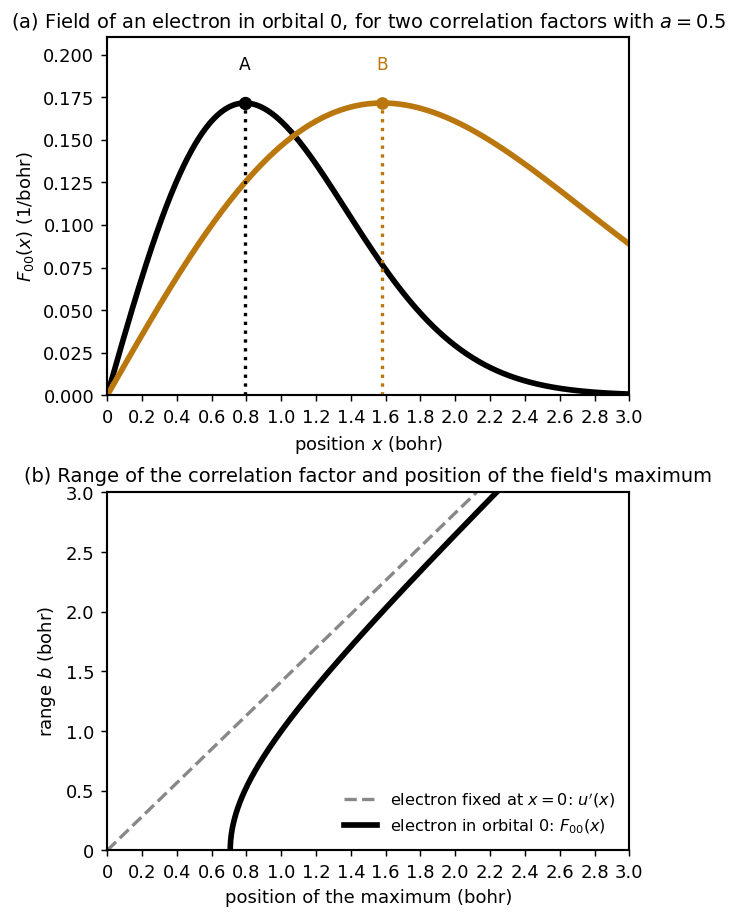

In a one-dimensional model, the correlation factor $u(x)=-a\,e^{-x^2/b^2}$ makes it less likely that two electrons are found close together. Suppose its range $b$ is unknown, but you have the field $F_{00}(x)$: the slope $u'$ averaged over the density of an electron in the lowest orbital of a harmonic well ($\omega=1$ in atomic units).

The peak height in panel (a) leaves two candidates, A and B. The peak position decides between them. Carry each dotted line down to panel (b), go up to the solid curve and read $b$ on the left. Multiply your two ranges: the product is close to $1\ \text{bohr}^2$. That is why the peaks are level. For fixed $a$, their height varies as $b/(1+b^2)$, with $b$ in bohr, and this stays the same when $b$ is replaced by $1/b$.

The solid curve starts away from zero because the electron is spread out. Its density, $\propto e^{-y^2}$, broadens the field, and the squared widths add:

$$x_{\max}^2=\tfrac12\,(b^2+1).$$

For a short-range factor, the orbital therefore supplies most of the width. Near its foot the solid curve is steep, so a small error in the peak position becomes a large error in $b$. Of the two ranges you read, A's is the less certain.